\section*{Spin length and exchange from a correlation length}

\textbf{Lecturer.} Here is a square-lattice antiferromagnet, a model standing in for the magnetic layer of Sr$_2$CuO$_2$Cl$_2$. Its Hamiltonian is $H=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$ with $J>0$, each nearest-neighbour bond counted once. You are told neither $J$ nor the spin length $S$. The readings are made for this exercise and rounded as data are. The magnon energy at the magnetic zone boundary, taken as a zero-temperature value, is $W=296\pm6$ meV. The correlation length $\xi$, in lattice spacings $a$, is

\begin{center}
\begin{tabular}{c|ccc}
$T$ (K) & 350 & 400 & 450\\ \hline
$\xi/a$ & 380 & 195 & 100
\end{tabular}
\end{center}

Each $\xi$ carries an independent standard error of 8\,\%. Find $S$ and $J$, with errors, in Schwinger boson mean-field theory.

\textbf{Student.} Four numbers for two unknowns. But why bosons? The problem is about spins.

\textbf{Lecturer.} Because a bond becomes a product of pair operators. Put two bosons on each site, with
\begin{equation}
S^+=a^\dagger b,\quad S^-=b^\dagger a,\quad S^z=\tfrac12(a^\dagger a-b^\dagger b),\quad a^\dagger a+b^\dagger b=2S .
\end{equation}
For a bond define
\begin{equation}
A=\tfrac12(a_ib_j-b_ia_j),\qquad B=\tfrac12(a_i^\dagger a_j+b_i^\dagger b_j).
\end{equation}
Let $X=n_{ai}n_{bj}+n_{bi}n_{aj}$, $Y=n_{ai}n_{aj}+n_{bi}n_{bj}$ and $Z=S_i^+S_j^-+S_i^-S_j^+$. Multiplying out gives
\begin{equation}
A^\dagger A=\tfrac14(X-Z),\qquad :\!B^\dagger B\!:\;=\tfrac14(Y+Z).
\end{equation}
The spin product is $\mathbf S_i\cdot\mathbf S_j=\frac14(Y-X)+\frac12Z$, and the constraint gives $X+Y=4S^2$. Hence
\begin{equation}
\mathbf S_i\cdot\mathbf S_j=\;:\!B^\dagger B\!:-A^\dagger A=S^2-2A^\dagger A .
\end{equation}

\textbf{Student.} Then I could equally write $2\!:\!B^\dagger B\!:-S^2$ and decouple $B$. Your mean field depends on taste.

\textbf{Lecturer.} It depends on a premise, and I state it: we decouple $A$, with the same real $Q=\langle A\rangle$ on every bond oriented from sublattice 1 to sublattice 2. The identity is exact under the constraint; the decoupling is the approximation. We also impose the constraint on average, with one multiplier $\lambda$ for all sites.

On sublattice 2 replace $a_j\to-b_j$ and $b_j\to a_j$. Then $A=\frac12(a_ia_j+b_ib_j)$, and replacing $A^\dagger A$ by $Q(A+A^\dagger)-Q^2$ gives, for each boson species and each pair $\mathbf k,-\mathbf k$,
\begin{equation}
\lambda(a_{\mathbf k}^\dagger a_{\mathbf k}+a_{-\mathbf k}^\dagger a_{-\mathbf k})-4JQ\gamma_{\mathbf k}(a_{\mathbf k}a_{-\mathbf k}+\text{h.c.}),
\quad \gamma_{\mathbf k}=\tfrac12(\cos k_xa+\cos k_ya).
\end{equation}
A Bogoliubov transformation yields the boson energy
\begin{equation}
\omega_{\mathbf k}=\lambda e_{\mathbf k},\qquad e_{\mathbf k}=\sqrt{1-\eta^2\gamma_{\mathbf k}^2},\qquad \eta=\frac{4JQ}{\lambda}.
\end{equation}

\textbf{Student.} Now $\lambda$ and $Q$ are two more unknowns.

\textbf{Lecturer.} With two equations. Let a bar denote the average over the Brillouin zone. The free energy per site is
\begin{equation}
f=2k_BT\,\overline{\ln\!\big(2\sinh\tfrac{\omega}{2k_BT}\big)}-\lambda(2S+1)+2JS^2+4JQ^2 .
\end{equation}
Set its derivatives with respect to $\lambda$ and $Q$ to zero, and write $\tau=k_BT/\lambda$:
\begin{equation}
S+\tfrac12=\overline{\frac{\coth(e/2\tau)}{2e}},\qquad
Q=\overline{\frac{\eta\gamma^2\coth(e/2\tau)}{2e}} .
\label{mf}
\end{equation}

\textbf{Student.} At $T=0$ the first one reads $S+\frac12=\overline{1/(2e)}$. What if no $\eta$ solves it?

\textbf{Lecturer.} Test that. The right side grows with $\eta$, and $\eta$ cannot pass 1, where $\omega$ touches zero. To evaluate averages, set $u=(k_x+k_y)a/2$ and $v=(k_x-k_y)a/2$, so that $\gamma=\cos u\cos v$. For a function of $\gamma^2$ we may take $u$ and $v$ uniform on $[0,\pi/2]$. The density of $\gamma$ on $[0,1]$ is then
\begin{equation}
\frac4{\pi^2}\int_0^{\arccos\gamma}\frac{du}{\sqrt{\cos^2u-\gamma^2}}=\frac4{\pi^2}K(1-\gamma^2),
\end{equation}
by the substitution $\sin u=s\sqrt{1-\gamma^2}$, with $K(m)=\int_0^{\pi/2}d\phi\,(1-m\sin^2\phi)^{-1/2}$. With $\gamma=\cos\theta$,
\begin{equation}
\overline{g(\gamma^2)}=\frac4{\pi^2}\int_0^{\pi/2}K(\sin^2\theta)\,\sin\theta\;g(\cos^2\theta)\,d\theta .
\label{av}
\end{equation}
At $\eta=1$ we need two constants:
\begin{equation}
C_0=\overline{(1-\gamma^2)^{-1/2}}=1.3932,\qquad C_1=\overline{(1-\gamma^2)^{1/2}}=0.84205.
\end{equation}

\textbf{Student.} So the integral reaches at most $C_0/2=0.697$, while $S+\frac12$ is at least 1. The equation fails for every spin.

\textbf{Lecturer.} The smooth integral fails; the sum over modes does not. The missing weight sits in the modes with $\gamma^2=1$, where $\omega$ vanishes. That is Bose condensation, with weight per species
\begin{equation}
m=S+\tfrac12-\tfrac12C_0=S-0.197.
\label{m}
\end{equation}
Both species together hold $2m$ condensed bosons per site. Put them all into species $a$. The uncondensed parts of $a$ and $b$ cancel in $\frac12(a^\dagger a-b^\dagger b)$, which in the rotated frame is the staggered spin. So $m$ is the ordered moment per site, in units of $g\mu_B$.

The same weight enters $Q$. Since $\gamma^2/\sqrt{1-\gamma^2}$ averages to $C_0-C_1$,
\begin{equation}
Q_0=m+\tfrac12(C_0-C_1)=S+\tfrac12(1-C_1)=S+0.0790.
\label{Q}
\end{equation}

\textbf{Student.} And the magnon? Your bosons carry spin one half, and a neutron flips a spin by one.

\textbf{Lecturer.} The spin operator holds two bosons. In the condensed state one of them can be replaced by the condensate amplitude, which costs no energy. The other is left with energy $\omega_{\mathbf k}$. On the magnetic zone boundary $\gamma=0$, so
\begin{equation}
W=\lambda=4JQ_0\qquad(T=0).
\label{W}
\end{equation}

\textbf{Student.} One equation, and both $J$ and $S$ are in it. So $W$ alone settles nothing, and $\xi$ has to separate them. But at $T>0$ a condensate would make $\xi$ infinite.

\textbf{Lecturer.} There is none at $T>0$. Near $e=0$ the integrand in the first of Eqs.~\eqref{mf} becomes $\tau/e^2$, whose two-dimensional integral diverges logarithmically as $\eta\to1$. Any $S$ can therefore be reached with $\eta<1$, and a gap opens. Let $\delta=\sqrt{1-\eta^2}$ be the gap in units of $\lambda$. In Eq.~\eqref{av} we have $e^2=\delta^2+\eta^2\sin^2\theta$. For small $\theta$ and $\delta$ the measure reduces to $(2/\pi)\,e\,de$.

Choose a cut $\Lambda$ with $\tau\ll\Lambda\ll1$. Above it the integrand equals its zero-temperature gapless form, up to terms that vanish in this limit. Below it, subtract that form:
\begin{equation}
m=\frac1\pi\left[\int_\delta^\Lambda\coth\frac e{2\tau}\,de-\Lambda\right]
=-\frac{2\tau}\pi\ln\!\Big(2\sinh\frac\delta{2\tau}\Big)\simeq\frac{2\tau}\pi\ln\frac\tau\delta .
\label{gap}
\end{equation}
The last step uses $\delta\ll\tau$.

\textbf{Student.} And the correlation length is velocity over gap.

\textbf{Lecturer.} Half of that. Near its minima $\omega^2=\Delta^2+c^2k^2$, with $k$ measured from the minimum, $\Delta=\lambda\delta$ and $c=\eta\lambda a/\sqrt2$, an energy times a length. The boson correlation is a Fourier transform of
\begin{equation}
\frac{\coth(\omega/2k_BT)}{2\omega}=k_BT\sum_{n=-\infty}^{\infty}\frac1{\omega^2+(2\pi nk_BT)^2}.
\end{equation}
The pole nearest the real axis comes from $n=0$ and lies at $k=i\Delta/c$, so a boson correlation falls as $e^{-r\Delta/c}$, up to powers of $r$. By Wick's theorem a spin correlation between distinct sites is proportional to the square of a boson correlation. It falls twice as fast:
\begin{equation}
\xi=\frac c{2\Delta},\qquad \frac\xi a=\frac{\eta}{2\sqrt2\,\delta}.
\label{xi}
\end{equation}
To leading order at low temperature $\eta\to1$ and $\lambda\to W$. Put $t=k_BT/W$. Equations \eqref{gap} and \eqref{xi} combine into
\begin{equation}
m=\frac{2t}\pi\ln\!\Big(2\sqrt2\,t\,\frac\xi a\Big).
\label{inv}
\end{equation}
Solved for $\xi$, with $\rho_s=JQ_0m=Wm/4$, this reads
\begin{equation}
\frac\xi a=\frac W{2\sqrt2\,k_BT}\exp\frac{2\pi\rho_s}{k_BT}.
\end{equation}
For $S\to\infty$ the constant $\rho_s$ approaches $JS^2$. That is the stiffness of the classical layer, where turning neighbours by a small extra angle $\varphi$ costs $\frac12JS^2\varphi^2$ per bond.

\textbf{Student.} Then Eq.~\eqref{inv} gives the moment from one $\xi$ and $W$, with no $J$ in sight. From the table I get $m=0.3046$, $0.3086$ and $0.3013$. They disagree.

\textbf{Lecturer.} By how much may they disagree? Differentiate Eq.~\eqref{inv}, remembering that $t$ contains $W$:
\begin{equation}
dm_i=\frac{2t_i}\pi\frac{d\xi_i}{\xi_i}-\Big(m_i+\frac{2t_i}\pi\Big)\frac{dW}W .
\label{dm}
\end{equation}

\textbf{Student.} The first term alone gives errors of $0.0052$, $0.0059$ and $0.0067$. I'll weight by inverse variance, so $w_i\propto t_i^{-2}$. In the ratios $W$ drops out, so the weights are fixed by the temperatures. The mean is $\hat m=0.3050$, and each value lies within its own error of it. Fine, they agree.

\textbf{Lecturer.} And the spin length?

\textbf{Student.} Equation \eqref{m} gives $S=\hat m+\frac12(C_0-1)=0.502$. For the error I add both terms of Eq.~\eqref{dm} in quadrature for each reading, and three readings reduce it by about $\sqrt3$.

\textbf{Lecturer.} Reduce which part?

\textbf{Student.} All of it. That's what averaging does.

\textbf{Lecturer.} There is one $W$ in all three values. If it is too high, all three moments are too low together. Sum Eq.~\eqref{dm} with the weights, and let $\hat t=\sum_iw_it_i$:
\begin{equation}
dS=\sum_iw_i\frac{2t_i}\pi\frac{d\xi_i}{\xi_i}-\kappa\,\frac{dW}W,\qquad \kappa=\hat m+\frac{2\hat t}\pi .
\label{dS}
\end{equation}
Let $p$ be the relative error of each $\xi$ and $q$ that of $W$, all errors being independent. Because $w_it_i^2$ is the same for every $i$,
\begin{equation}
\sigma_S^2=\sigma_\xi^2+\kappa^2q^2,\qquad \sigma_\xi=\frac{2p}\pi\Big(\sum_it_i^{-2}\Big)^{-1/2}.
\end{equation}

\textbf{Student.} So $\sigma_\xi=0.0034$, but $\kappa q=0.0077$. The 8\,\% readings contribute less than the 2.0\,\% reading?

\textbf{Lecturer.} Yes. The logarithm in Eq.~\eqref{inv} compresses an error in $\xi$, while $W$ also enters as a prefactor. Repeating the $\xi$ readings lowers $\sigma_\xi$ and leaves $\kappa q$ untouched.

\textbf{Student.} Then $S=0.502\pm0.008$. But you dropped higher orders in temperature. Why should I trust that at 450 K?

\textbf{Lecturer.} Don't trust it, check it. Keep the same $W$ and $\xi$ at 450 K, and return to Eqs.~\eqref{mf}. Equation \eqref{xi} fixes the gap through $\delta=(1+8\xi^2/a^2)^{-1/2}$. Since $\eta^2\gamma^2=1-e^2$, the second equation becomes
\begin{equation}
\eta Q=S+\tfrac12-\overline{\tfrac12e\coth(e/2\tau)} .
\end{equation}
With $\lambda\eta=4JQ$ and $W=4JQ_0$, we also have $\tau=t\,\eta Q_0/Q$. Iterating these relations gives $S=0.5042$, against $0.4979$ from the leading form at that temperature. The difference is smaller than $\sigma_S$.

\textbf{Student.} All right. And $2S$ counts bosons on a site, so it's an integer. $S=\frac12$ lies within one standard error, while $S=1$ is 60 standard errors away. The spin is one half.

The correlation length $\xi/a$ is plotted here on a logarithmic scale against temperature, from the leading low-temperature form with $W=296$ meV held fixed, for $S=\frac12$ and $S=1$. The three readings follow the curve for $S=\frac12$ and lie far below the one for $S=1$.

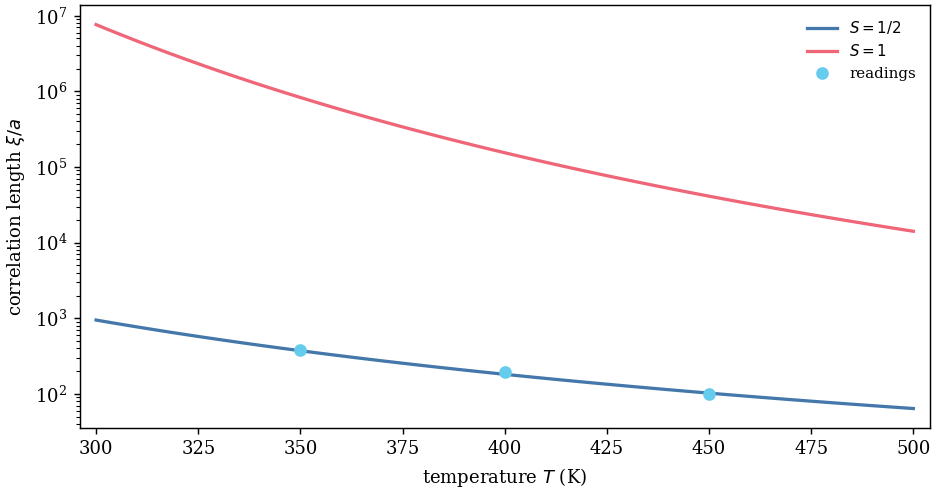

\textbf{Lecturer.} In this model, yes. Now $J$.

\textbf{Student.} From Eqs.~\eqref{Q} and \eqref{W}, $J=W/(4Q_0)$. With my fitted $S$, $Q_0=0.581$ and $J=127$ meV. I add the relative errors $q$ and $\sigma_S/Q_0$ in quadrature and get 2.5\,\%.

\textbf{Lecturer.} Are $W$ and your $S$ independent?

\textbf{Student.} No, $S$ was computed from $W$. But then the errors might partly cancel.

\textbf{Lecturer.} Follow the signs. From $J=W/(4Q_0)$ and Eq.~\eqref{dS},
\begin{equation}
\frac{dJ}J=\frac{dW}W-\frac{dS}{Q_0}
=\Big(1+\frac\kappa{Q_0}\Big)\frac{dW}W-\frac1{Q_0}\sum_iw_i\frac{2t_i}\pi\frac{d\xi_i}{\xi_i}.
\end{equation}
A high $W$ raises the numerator and lowers the inferred $S$, and both push $J$ up. The correct relative error is
\begin{equation}
\frac{\sigma_J}J=\sqrt{\Big(1+\frac\kappa{Q_0}\Big)^2q^2+\frac{\sigma_\xi^2}{Q_0^2}}\,,
\end{equation}
which is 3.4\,\%. Your quadrature was too optimistic.

\textbf{Student.} But we've just decided that $S$ is exactly one half. Why carry its error at all?

\textbf{Lecturer.} Now you are right. Once the integer condition has selected $S=\frac12$, there is no $dS$ left, and $J$ from the magnon energy inherits the relative error $q$ alone:
\begin{equation}
J=\frac W{4Q_0}=\frac W{2(2-C_1)}=128\pm2.6\ \text{meV}.
\end{equation}

\textbf{Student.} And the moment follows without any error bar from the data: $m=\frac12-0.197=0.303$. The stiffness is $\rho_s=Wm/4=22.5\pm0.46$ meV.

\textbf{Lecturer.} Those are the parameters of the mean-field model. The error bars carry the errors of the readings; they contain no allowance for decoupling $A$ or for imposing the constraint on average.